Question: One block basis for a singlet and a triplet: which density matrix do I diagonalise?

I model an oxidised spot on a copper interconnect by a Cu₂O₂ ring with two holes, and I want the two lowest rungs of its spin ladder, a singlet and a triplet. I cut the orbitals into a block A and a remainder B, and I can keep D states of A. Each of my two states has its own reduced density matrix on A, and the two matrices do not commute. Which D block states serve both best? What does the sharing cost in entropy? And do the energies from the truncated Hamiltonian still bound the full ones?

Answer:

Diagonalise the weighted average of the density matrices and keep its D leading eigenvectors. The six problems below prove this, bound the entropy and the energies, and then treat your ring.

Conventions. A and B have finite dimension. The target states ψᵢ are orthonormal in A⊗B, with weights wᵢ > 0 and Σᵢ wᵢ = 1. Write ψᵢ = Σ Cᵢ(a,b) |a⟩|b⟩ in orthonormal product states. Then ρᵢ = Cᵢ Cᵢ† is the density matrix of ψᵢ on A, and ρ = Σᵢ wᵢ ρᵢ is the averaged one. P is an orthogonal projector of rank D on A, with D below the dimension of A; Pψ means (P⊗1)ψ. Entropies are S(ρ) = −Tr ρ ln ρ, with 0 ln 0 = 0.

PROBLEM 1. Express the mean truncation error L(P) = Σᵢ wᵢ ‖ψᵢ − Pψᵢ‖² through ρ.

Solution. Since P⊗1 is an orthogonal projector,

  ‖ψᵢ − Pψᵢ‖² = 1 − ⟨ψᵢ|P⊗1|ψᵢ⟩.

The coefficient matrix of Pψᵢ is PCᵢ, so the last term is Tr(Cᵢ† P Cᵢ) = Tr(Pρᵢ). Weighting and adding gives

  L(P) = 1 − Tr(Pρ).

The individual states enter L only through their average ρ.

PROBLEM 2. Find the P that minimises L.

Solution. Let ρ|k⟩ = λₖ|k⟩ with λ₁ ≥ λ₂ ≥ …, and set pₖ = ⟨k|P|k⟩. Then 0 ≤ pₖ ≤ 1, Σₖ pₖ = Tr P = D and Tr(Pρ) = Σₖ λₖpₖ. Compare this with the sum of the D largest eigenvalues:

  Σ(k≤D) λₖ − Σₖ λₖpₖ
    = Σ(k≤D) (λₖ − λ_D)(1 − pₖ) + Σ(k>D) (λ_D − λₖ) pₖ.

The terms with λ_D cancel on the right because Σ(k>D) pₖ = D − Σ(k≤D) pₖ. Every remaining term is non-negative, so

  Tr(Pρ) ≤ λ₁ + … + λ_D,  min L = Σ(k>D) λₖ.

This is Ky Fan's theorem for a projector. The projector on the D leading eigenvectors reaches the bound. If λ_D > λ_{D+1}, equality forces pₖ = ‖P|k⟩‖² = 0 for all k > D, and the minimiser is unique. If the two eigenvalues coincide, any choice of the missing vectors within that eigenspace is equally good.

A small case shows the compromise. Let ψ₁ = u₁⊗β₁ and ψ₂ = u₂⊗β₂ with β₁ ⊥ β₂, equal weights, and real unit vectors u₁, u₂ at an angle γ between 0 and π/2. For D = 1 the leading eigenvector is the bisector of u₁ and u₂, with eigenvalue (1 + cos γ)/2. The loss is (1 − cos γ)/2. Keeping u₁ or u₂ instead costs (1 − cos²γ)/2, which is larger by the factor 1 + cos γ for γ > 0.

PROBLEM 3. Show that

  Σᵢ wᵢ S(ρᵢ) ≤ S(ρ) ≤ Σᵢ wᵢ S(ρᵢ) − Σᵢ wᵢ ln wᵢ.

Solution. Let f(x) = −x ln x, which is concave on [0,1]. First a lemma. Let M be a non-negative Hermitian matrix of unit trace, with eigenvalues μₖ and diagonal entries mₐ in some orthonormal basis. Then mₐ = Σₖ |Uₐₖ|² μₖ with U unitary. Concavity gives f(mₐ) ≥ Σₖ |Uₐₖ|² f(μₖ), and summing over a gives

  Σₐ f(mₐ) ≥ S(M).

Lower bound: in the eigenbasis of ρ, λₖ = Σᵢ wᵢ ⟨k|ρᵢ|k⟩. Concavity and then the lemma, applied to each ρᵢ, give

  S(ρ) = Σₖ f(λₖ) ≥ Σᵢ wᵢ Σₖ f(⟨k|ρᵢ|k⟩) ≥ Σᵢ wᵢ S(ρᵢ).

Upper bound: let λᵢⱼ and vᵢⱼ be the non-zero eigenvalues and the orthonormal eigenvectors of ρᵢ. Form the matrix X whose columns are √(wᵢλᵢⱼ) vᵢⱼ. Then XX† = ρ, while X†X has the same non-zero eigenvalues and the diagonal entries wᵢλᵢⱼ. The lemma for X†X gives

  S(ρ) ≤ Σᵢⱼ f(wᵢλᵢⱼ) = −Σᵢ wᵢ ln wᵢ + Σᵢ wᵢ S(ρᵢ),

where Σⱼ λᵢⱼ = 1 was used. The lower bound is reached when all ρᵢ are equal, the upper one when their supports are mutually orthogonal, since X†X is then diagonal.

PROBLEM 4. Let H act on A⊗B with eigenvalues E₀ ≤ E₁ ≤ … ≤ E_max. Let θ₀ ≤ θ₁ ≤ … be the eigenvalues of the effective Hamiltonian, which is H compressed to the range of P⊗1. Show that θₖ ≥ Eₖ, and relate θ₀ − E₀ to the lost weight ε₀ = ‖ψ₀ − Pψ₀‖² < 1 of a normalised ground state ψ₀.

Solution. By the min–max theorem, Eₖ is the minimum, over all subspaces of dimension k+1, of the largest energy expectation value in the subspace. For θₖ the same minimum runs over those subspaces that lie inside the range of P⊗1. Fewer candidates cannot lower a minimum, so θₖ ≥ Eₖ, root by root in ascending order.

For the ground state take the trial vector φ = Pψ₀/√(1−ε₀). Its squared overlap with ψ₀ is 1−ε₀, and the remaining weight ε₀ has energy at most E_max. Hence θ₀ ≤ (1−ε₀)E₀ + ε₀E_max.

Conversely, let φ₀ be the normalised eigenvector of θ₀. Because φ₀ lies in the range of P⊗1, |⟨ψ₀|φ₀⟩|² = |⟨Pψ₀|φ₀⟩|² ≤ 1−ε₀. At least the weight ε₀ of φ₀ therefore sits at energies E₁ or higher. Together:

  (E₁ − E₀) ε₀ ≤ θ₀ − E₀ ≤ (E_max − E₀) ε₀.

The quantity that P minimises is a lost norm, and this line converts the ground state's share of it into an energy window.

PROBLEM 5. Set up the Cu₂O₂ ring and find its lowest singlet and triplet.

Solution. Take one orbital on each atom and two holes, one with spin up and one with spin down. A hole has energy 0 on Cu and Δ on O, and it hops with amplitude −t along each of the four Cu–O bonds. Two holes on one atom repel by U_Cu or U_O. The assumed model parameters are t = 1 eV, Δ = 3 eV, U_Cu = 8 eV and U_O = 4 eV, so all numbers below belong to this model.

Let A be the spin-up orbitals and B the spin-down orbitals. Each holds one hole, so each has four states, and

  H = h⊗1 + 1⊗h + Σᵢ Uᵢ |ii⟩⟨ii|

acts on sixteen states |ij⟩. With the spin-up creation operator written first, singlets have C = Cᵀ and triplets with M = 0 have C = −Cᵀ.

Triplet. An antisymmetric C has no diagonal, so the repulsion drops out and the energy is a sum of two different eigenvalues of h. Let c± and o± be the normalised sum and difference of the two Cu orbitals and of the two O orbitals. Then c₋ has energy 0, o₋ has energy Δ, and c₊ couples to o₊ with −2t. The lowest pair consists of c₋ and the bonding orbital b = cos α c₊ + sin α o₊, so that

  E_T = Δ/2 − √(Δ²/4 + 4t²),  tan α = −E_T/(2t).

The density matrix is ρ_T = ½(|b⟩⟨b| + |c₋⟩⟨c₋|), with entropy ln 2.

Singlet. The off-diagonal elements of H are −t or 0, and they connect all sixteen states. By the Perron–Frobenius theorem the ground state is unique and can be given positive amplitudes. It is therefore even under exchange of the two spins, under exchange of the Cu atoms and under exchange of the O atoms. This makes it a singlet and leaves five normalised combinations:

  1: holes on different Cu atoms, ε₁ = 0
  2: both holes on one Cu atom, ε₂ = U_Cu
  3: holes on different O atoms, ε₃ = 2Δ
  4: both holes on one O atom, ε₄ = 2Δ + U_O
  m: one hole on Cu, one on O, energy Δ

States 1 to 4 each couple to m with −2t and not to one another. The amplitudes obey (εₖ − E)xₖ = 2t xₘ and (Δ − E)xₘ = 2t Σₖ xₖ, hence

  Δ − E = 4t² Σₖ 1/(εₖ − E).

For E < 0, left side minus right side falls steadily from +∞ to −∞, so there is one negative root E_S. The lowest level of this sector lies below ε₁ = 0 because of the coupling, so E_S is the ground-state energy. After normalisation, C_S has the entries x₁/√2, x₂/√2, x₃/√2 and x₄/√2 for the first four kinds of |ij⟩, and xₘ/√8 for the eight mixed ones.

The values are E_S = −1.3315 eV and E_T = −1.0000 eV. Diagonalising the full matrix of sixteen states confirms them as E₀ and E₁. The gap between the two rungs is 331.5 meV.

PROBLEM 6. Find the best shared block basis with D = 2 and equal weights, and test the bounds.

Solution. Form ρ = ½(C_S C_Sᵀ + ρ_T). Both parts are unchanged when the Cu orbitals or the O orbitals of A are exchanged. So c₋ and o₋ are eigenvectors of ρ, and what remains is a 2×2 block with p = ⟨c₊|ρ|c₊⟩, q = ⟨o₊|ρ|o₊⟩ and r = ⟨c₊|ρ|o₊⟩. Here p > q, and the leading vector of the block is

  v = cos β c₊ + sin β o₊,  tan 2β = 2r/(p − q).

The eigenvalues of ρ are 0.6267, 0.3717, 9.80 × 10⁻⁴ and 6.80 × 10⁻⁴. The two leading ones belong to v and c₋, so P projects on these two orbitals.

The angle is β = 27.92°. The triplet alone would choose α = 26.57°, and the singlet alone 28.82°. The shared orbital lies between them. The lost weights are:

  Basis taken from | singlet loss | triplet loss | mean L
  singlet alone | 0.00286 | 7.75 × 10⁻⁴ | 0.00182
  triplet alone | 0.00402 | 0 | 0.00201
  average ρ | 0.00304 | 2.80 × 10⁻⁴ | 0.00166

The last row has the smallest mean, and it equals the sum of the two discarded eigenvalues of ρ, as Problem 2 demands.

The angle χ of the kept orbital cos χ c₊ + sin χ o₊ is varied in the plot of the lost weights, with c₋ always kept as the second orbital, equal weights, and t = 1 eV, Δ = 3 eV, U_Cu = 8 eV and U_O = 4 eV held fixed. The triplet loss vanishes at a smaller angle than the one where the singlet loss is least, and the mean L has its minimum between the two, at the marked β = 27.92°.

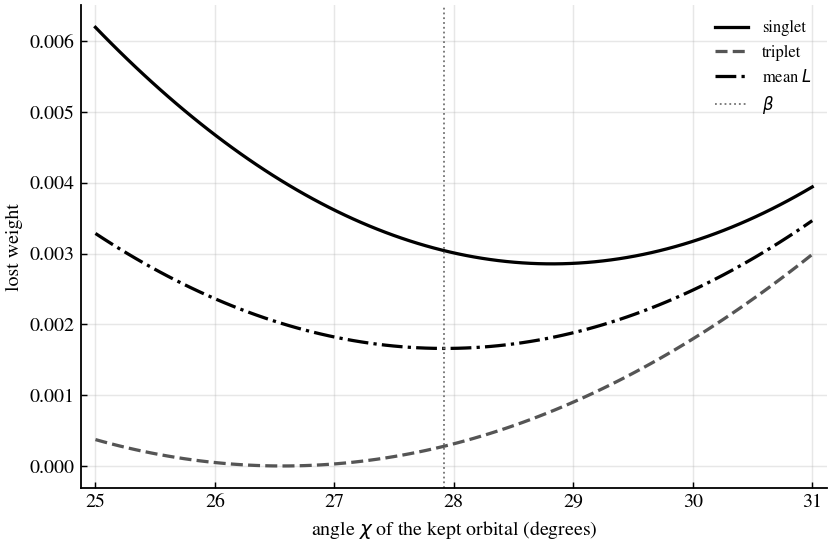

Entropy. The singlet has S = 0.5756 and the triplet ln 2 = 0.6931, with mean 0.6344. The averaged matrix has S(ρ) = 0.6725, which lies between this mean and the upper bound 1.328. Sharing the basis uses 5.5 % of the largest increase that Problem 3 permits for equal weights.

Energies. Two states on A times four on B give an effective Hamiltonian of dimension eight. Its two lowest roots are θ₀ = −1.3002 eV and θ₁ = −0.99858 eV. They lie above E₀ and E₁ by 31.3 meV and 1.42 meV. For the ground state, Problem 4 requires an error between 1.01 meV and 36.8 meV, and the error falls inside this window.

The truncated gap θ₁ − θ₀ is 301.6 meV. It is smaller than the full gap because the singlet root is raised more than the triplet root: each root is bounded from above, but their difference is not.